**Appendix: Spin asymmetry in the Bohr–Weisskopf effect, for a d3/2 proton in ¹⁹⁷Au**

**Premises and conventions**

The hyperfine interaction is A I·J, with all angular momenta in units of ħ. The electron is in an s1/2 state with large and small radial functions g and f. The nuclear moment comes from one nonrelativistic nucleon at position R = R n, with orbital and spin g-factors g_L and g_S. It couples to first order in the electron's vector potential. A_point is the constant obtained with the same f and g but with the nuclear moment concentrated at the origin. The shift ε is defined by A = A_point(1 − ε).

The electron current is proportional to f g J × n. Its vector potential in Coulomb gauge is A_e(R) = C a(R) J × R, where C is a constant and

a(R) = ∫_R^∞ f g dr + ∫_0^R f g (r/R)³ dr.

Inside the nuclear radius R_N, which encloses the nucleon's orbit, f g is taken at leading order as k r. With a₀ = ∫_0^∞ f g dr, define b by ∫_0^{R_N} f g dr = b a₀, so that k = 2b a₀/R_N². Writing u = R²/R_N²,

a(R) = a₀ − ∫_0^R k r (1 − r³/R³) dr = a₀[1 − (3/5) b u].

The orbital coupling is −2μ_N g_L a(R) C L·J. The spin coupling is −μ_N g_S S·B, and the curl of A_e gives

B = 2C a₀ {J[1 − (6/5) b u] + (3/5) b u n(n·J)}.  (1)

The orbital and spin fractions of the moment are α_L and α_S = 1 − α_L. In the state M = I, ⟨L_z⟩ + ⟨S_z⟩ = I and g_L⟨L_z⟩ + g_S⟨S_z⟩ = g_I I. Hence

α_S = g_S⟨S_z⟩/(g_I I) = g_S(g_I − g_L)/[g_I(g_S − g_L)].

**Wrong attempt (its result is false for the d3/2 proton)**

Average the direction n over the sphere in (1):

n(n·J) → J/3.  (2)

The spin factor becomes 1 − (6/5) b u + (1/5) b u = 1 − b u, and the orbital factor is 1 − (3/5) b u. Weighting them with α_S and α_L gives

ε_wrong = b[α_S + (3/5) α_L]⟨u⟩.

For the model of ¹⁹⁷Au, take I = 3/2, l = 2 and the assumed values g_L = 1, g_S = 5.6, b = 0.02 and ⟨u⟩ = 0.6. Then ⟨S_z⟩ = −3/10 and ⟨L_z⟩ = 9/5. The spin part of the moment, −1.68 μ_N, nearly cancels the orbital part, 1.80 μ_N. This leaves g_I = 0.0800, α_S = −14 and α_L = 15. The attempt yields ε_wrong = −0.0600.

**Symptom**

Let σ = 2S and σ_r = σ·n. Replacement (2) requires ⟨σ_r n_z⟩ = ⟨σ_z⟩/3 = −1/5 for the d3/2 state with M = 3/2. The angular spinor of that state is

χ = √(3/8π) sin θ e^{iφ} (cos θ, e^{iφ} sin θ).

Since σ_r χ = √(3/8π) sin θ e^{iφ} (1, 0), direct integration gives

⟨σ_r n_z⟩ = (3/8π) ∫ sin²θ cos²θ dΩ = +1/5.

The attempt has the wrong sign for this matrix element.

**Faulty line**

The fault is (2). It averages n independently of S, although the nucleon's spin and position are correlated in the d3/2 state χ. The discarded part of S·n n_z is the spin asymmetry.

**Mended derivation**

Both S and n(S·n) are vector operators, so within the level I their matrix elements are proportional. Define ζ by

⟨σ_r n_z⟩ = ⟨σ_z⟩(1 − 2ζ)/3.  (3)

For I = l + 1/2 and M = I, the state is Y_ll with spin up. Thus ⟨σ_z⟩ = 1 and

⟨σ_r n_z⟩ = ⟨cos²θ⟩ = 1/(2l + 3) = 1/[2(I + 1)].

For I = l − 1/2, the spinor is σ_r applied to the spinor with the same I and orbital number l − 1. Because σ_r² = 1 and σ_r commutes with n_z, ⟨σ_r n_z⟩ is again 1/[2(I + 1)]. The identity σ_r σ_z σ_r = 2n_z σ_r − σ_z gives ⟨σ_z⟩ = 1/(I + 1) − 1 = −I/(I + 1). Equation (3) then yields

ζ = (2I − 1)/[4(I + 1)] for I = l + 1/2,
ζ = (2I + 3)/(4I) for I = l − 1/2.

Inserting (3) in (1), the spin factor is

1 − (6/5) b u + (1/5) b u (1 − 2ζ) = 1 − b u [1 + (2/5) ζ].

The orbital factor is unchanged, so

ε = b{α_S[1 + (2/5) ζ] + (3/5) α_L}⟨u⟩.

**Size of the error**

For the d3/2 proton ζ = 1, and the model gives ε = −0.127, against ε_wrong = −0.0600. The difference is

ε_wrong − ε = −(2/5) b ζ α_S⟨u⟩ = 0.0672.

The wrong attempt recovers a fraction 0.472 of the shift. Its hyperfine constant has a magnitude 5.96 % below that of the mended result. The near cancellation amplifies the omission: g_I stands in the denominator of α_S, so a small total moment multiplies the neglected term by a large spin fraction.

The mended shift ε is compared with ε_wrong as g_S varies, for the d3/2 proton with g_L = 1, b = 0.02 and ⟨u⟩ = 0.6 held fixed. Both curves fall as the spin part of the moment cancels more of the orbital part, but ε falls faster, so the gap between them widens. The vertical line marks the model value g_S = 5.6.

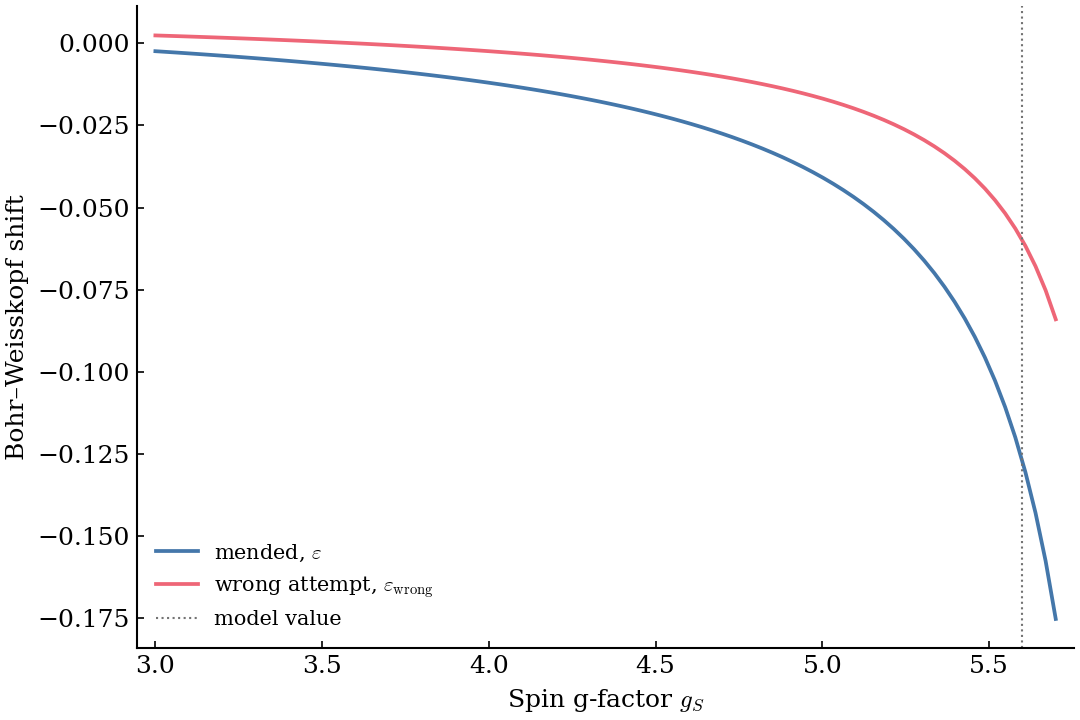

